# Negative-muon captures in silicon behind package resin

A negative muon that stops in silicon can be captured by a nucleus or can decay first. This guide finds how many captures occur per unit volume and time at a chosen depth. At each **Predict** line, cover the text below and write down your answer before going on.

## The problem

A steady, parallel beam of negative muons falls at right angles on a package. The muons cross 1 mm of resin and then enter a silicon die. Let $E$ be the kinetic energy at the outer resin surface, and let $x$ be the depth in the silicon, measured from the resin–silicon interface. The spectrum $J(E)$ counts muons per unit area, time and energy:

$$J(E)=\frac{\Phi}{\sqrt{2\pi}\,\sigma}\exp\!\left[-\frac{(E-E_m)^2}{2\sigma^2}\right].$$

The given data are:

| Quantity | Value |
|---|---|
| Flux scale $\Phi$, the area under the Gaussian over all real $E$ | 10000 cm⁻² s⁻¹ |
| Centre of the spectrum $E_m$ | 4.5 MeV |
| Standard deviation $\sigma$ | 0.3 MeV |
| Resin thickness $t$ | 1 mm |
| Depth of interest $x$ | 100 µm |
| Slab limits $x_a$ and $x_b$ | 50 µm and 150 µm |
| Beam area $A$ on the die | 1 cm² |
| Counting time $T$ | 3600 s |

The ranges in resin and silicon follow model power laws,

$$R_r(E)=a_r\left(\frac{E}{E_0}\right)^{p_r},\qquad R_s(E)=a_s\left(\frac{E}{E_0}\right)^{p_s}.$$

Their parameters, and those for the fate of a stopped muon, are assumed:

| Assumed parameter | Value |
|---|---|
| Reference energy $E_0$ | 10 MeV |
| Resin range $a_r$ at $E_0$ | 4.5 mm |
| Silicon range $a_s$ at $E_0$ | 3.8 mm |
| Resin exponent $p_r$ | 1.78 |
| Silicon exponent $p_s$ | 1.72 |
| Mean lifetime of a free muon $\tau_0$ | 2200 ns |
| Mean lifetime of a muon bound in the silicon $\tau$ | 760 ns |
| Bound-decay factor $Q$ | 0.99 |

The factor $Q$ is the decay rate of a bound muon divided by that of a free muon. The numerical results therefore belong to this model die.

Find:

1. the surface energy of the muons that stop at depth $x$;
2. the density of stops per unit time at that depth;
3. the density of nuclear captures per unit time there;
4. the number of captures in the slab between $x_a$ and $x_b$ during $T$.

**Premises.** Muons travel in straight lines and lose energy continuously, so that equal surface energies give equal stopping depths. Decay and capture in flight are left out. Each muon that stops in silicon binds to a silicon atom at once, and its loss is described by the single lifetime $\tau$. The beam has been constant for a time long enough to treat it as constant at all earlier times.

## Step 1: Trace a stopped muon back to the surface

Define the stopping power $S(E)$ as the positive energy loss per unit path length. Since the range grows by $dR=dE/S$ when the energy grows by $dE$,

$$S(E)=\left(\frac{dR}{dE}\right)^{-1}=\frac{E_0}{a\,p}\left(\frac{E}{E_0}\right)^{1-p}.$$

Attach the index $r$ or $s$ to $S$, $a$ and $p$ for resin or silicon.

**Predict:** Which energy should you find first, the one at the outer surface or the one at the interface?

Start at the interface. A muon that stops at $x$ must enter the silicon with an energy $E_1$ for which $R_s(E_1)=x$. Hence

$$E_1=E_0\left(\frac{x}{a_s}\right)^{1/p_s}.$$

For $x=$ 100 µm this gives $E_1=$ 1.21 MeV.

On the way through the resin the muon's remaining resin range falls by $t$, so

$$R_r(E)-R_r(E_1)=t.$$

Insert the resin power law and solve for the surface energy:

$$E=E_0\left[\frac{t}{a_r}+\left(\frac{E_1}{E_0}\right)^{p_r}\right]^{1/p_r}.$$

The result is $E=$ 4.54 MeV. The muon leaves 3.34 MeV in the resin and brings the remaining 1.21 MeV into the silicon.

## Step 2: Turn an energy interval into a depth interval

Muons with surface energies between $E$ and $E+dE$ stop between $x$ and $x+dx$. The formulas of Step 1 make $E$ an increasing function of $x$, so each depth interval receives one energy interval. If $n(x)$ is the number of stops per unit volume and time, conservation of muons requires

$$n(x)\,dx=J(E)\,dE,\qquad n(x)=J(E)\frac{dE}{dx}.$$

**Predict:** Two muons start with slightly different energies. Does the energy gap between them grow, shrink or stay the same in the resin?

Differentiate the resin relation at fixed $t$:

$$\frac{dE}{S_r(E)}=\frac{dE_1}{S_r(E_1)},\qquad \frac{dE_1}{dE}=\frac{S_r(E_1)}{S_r(E)}.$$

Because $p_r>1$, the resin stopping power is larger at the lower energy $E_1$. The gap grows, here by a factor of 2.81. The muon that starts with less energy loses energy faster and falls further behind.

In the silicon, $R_s(E_1)=x$ gives $dE_1=S_s(E_1)\,dx$. Combining the two relations yields

$$\frac{dE}{dx}=S_r(E)\,\frac{S_s(E_1)}{S_r(E_1)}.$$

The density of stops is therefore

$$\boxed{\,n(x)=J(E)\,S_r(E)\,\frac{S_s(E_1)}{S_r(E_1)}\,}$$

**Predict:** What should remain if resin and silicon had the same stopping power?

The fraction becomes 1, and $n=J(E)S(E)$. Here $E$ is the energy whose range is the whole path $t+x$. The stopping power is taken at the incident energy, even though the muon comes to rest at $x$.

## Step 3: Put in the numbers for the stops

The three stopping powers are:

- resin at the surface energy: $S_r(E)=$ 2.31 MeV/mm;
- resin at the interface energy: $S_r(E_1)=$ 6.50 MeV/mm;
- silicon at the interface energy: $S_s(E_1)=$ 7.01 MeV/mm.

They give $dE/dx=$ 2.49 MeV/mm, which is 24.9 MeV/cm. The spectrum at the surface energy is $J(E)=$ 1.32 × 10⁴ cm⁻² s⁻¹ MeV⁻¹.

**Predict:** Which units will the product have?

The energy units cancel:

$$\left(\mathrm{cm^{-2}\,s^{-1}\,MeV^{-1}}\right)\left(\mathrm{MeV\,cm^{-1}}\right)=\mathrm{cm^{-3}\,s^{-1}}.$$

The density of stops is $n=$ 3.28 × 10⁵ cm⁻³ s⁻¹.

Two tempting shortcuts change this number:

- Using $J(E)S_s(E_1)$ ignores the growth of the energy gap in the resin. It gives 2.81 times the derived density.
- Using $J(E)S_s(E)$ treats the resin as silicon when converting the energy interval. It gives $(E/E_1)^{p_r-p_s}=$ 1.08 times the derived density.

## Step 4: Let capture compete with decay

A bound muon decays at the rate $Q/\tau_0$ and is captured at a rate $\Lambda_c$. The two rates add to the total loss rate:

$$\frac1\tau=\frac{Q}{\tau_0}+\Lambda_c,\qquad \Lambda_c=\frac1\tau-\frac{Q}{\tau_0}.$$

**Predict:** Is the capture density equal to $n\Lambda_c$?

The units rule it out: $n\Lambda_c$ is a density per time squared. Captures observed now come from muons that stopped at all earlier times. Of those that stopped a time $s$ ago, the fraction $e^{-s/\tau}$ is still bound. For a constant beam the capture density per unit time is

$$c(x)=\int_0^\infty n(x)\,\Lambda_c\,e^{-s/\tau}\,ds=n(x)\,\Lambda_c\tau.$$

Inserting $\Lambda_c$ gives the capture probability

$$P_c=\Lambda_c\tau=1-\frac{Q\tau}{\tau_0}.$$

The complete result for the layered package is

$$\boxed{\,c(x)=J(E)\,S_r(E)\,\frac{S_s(E_1)}{S_r(E_1)}\left(1-\frac{Q\tau}{\tau_0}\right)\,}$$

With the assumed lifetimes and bound-decay factor, $P_c=$ 0.658. At $x=$ 100 µm the capture density is

$c=$ 2.16 × 10⁵ cm⁻³ s⁻¹.

## Step 5: Count captures in a slab

**Predict:** Must you integrate the long expression for $c(x)$ over depth?

The relation $n\,dx=J\,dE$ changes the depth integral into an energy integral. Let $E_a$ and $E_b$ be the surface energies that belong to $x_a$ and $x_b$. The number of stops in the slab per unit area and time is

$$F=\int_{x_a}^{x_b}n\,dx=\int_{E_a}^{E_b}J(E)\,dE
=\frac{\Phi}{2}\left[\operatorname{erf}\frac{E_b-E_m}{\sqrt2\,\sigma}-\operatorname{erf}\frac{E_a-E_m}{\sqrt2\,\sigma}\right].$$

Repeat Step 1 at the two limits, then use the formula for $c$:

| Depth (µm) | $E_1$ (MeV) | $E$ (MeV) | $c$ (cm⁻³ s⁻¹) |
|---|---|---|---|
| 50 | 0.806 | 4.42 | 2.10 × 10⁵ |
| 100 | 1.21 | 4.54 | 2.16 × 10⁵ |
| 150 | 1.53 | 4.67 | 1.86 × 10⁵ |

The energy integral gives $F=$ 3190 cm⁻² s⁻¹. Multiplication by the capture probability, area and time gives the number of captures:

$$N_c=P_c\,F\,A\,T.$$

The units are $\mathrm{cm^{-2}\,s^{-1}}\times\mathrm{cm^2}\times\mathrm{s}=1$, as a count requires. The result is $N_c=$ 7.56 × 10⁶.

**Predict:** How could you check this number with the local density from Step 4?

Multiply the density at 100 µm by the slab thickness, area and time. This midpoint estimate is $c(x)(x_b-x_a)AT=$ 7.78 × 10⁶. Its ratio to the energy-integral result is 1.030. For a density that varies linearly with depth, the midpoint estimate equals the integral. The two numbers differ because $c$ does not vary linearly across the slab.

Both the stopping density $n$ and the capture density $c$ peak inside the slab and fall off deeper in the silicon, with $c$ a constant fraction $P_c$ of $n$. They are plotted against depth for 1 mm of resin and a spectrum with $\Phi=$ 10000 cm⁻² s⁻¹, $E_m=$ 4.5 MeV and $\sigma=$ 0.3 MeV; the vertical lines mark the slab limits. Between these lines the curve of $c$ bends downwards, which is why the midpoint estimate comes out too high.

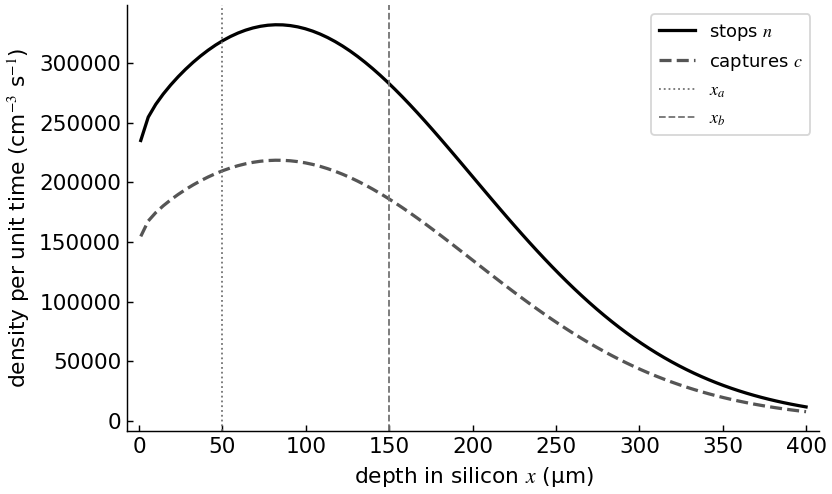

## Answers

1. Muons that stop at 100 µm start at the resin surface with 4.54 MeV.
2. Their stopping density is 3.28 × 10⁵ cm⁻³ s⁻¹.
3. The nuclear-capture density is 2.16 × 10⁵ cm⁻³ s⁻¹.
4. The slab contains 7.56 × 10⁶ expected captures during 3600 s.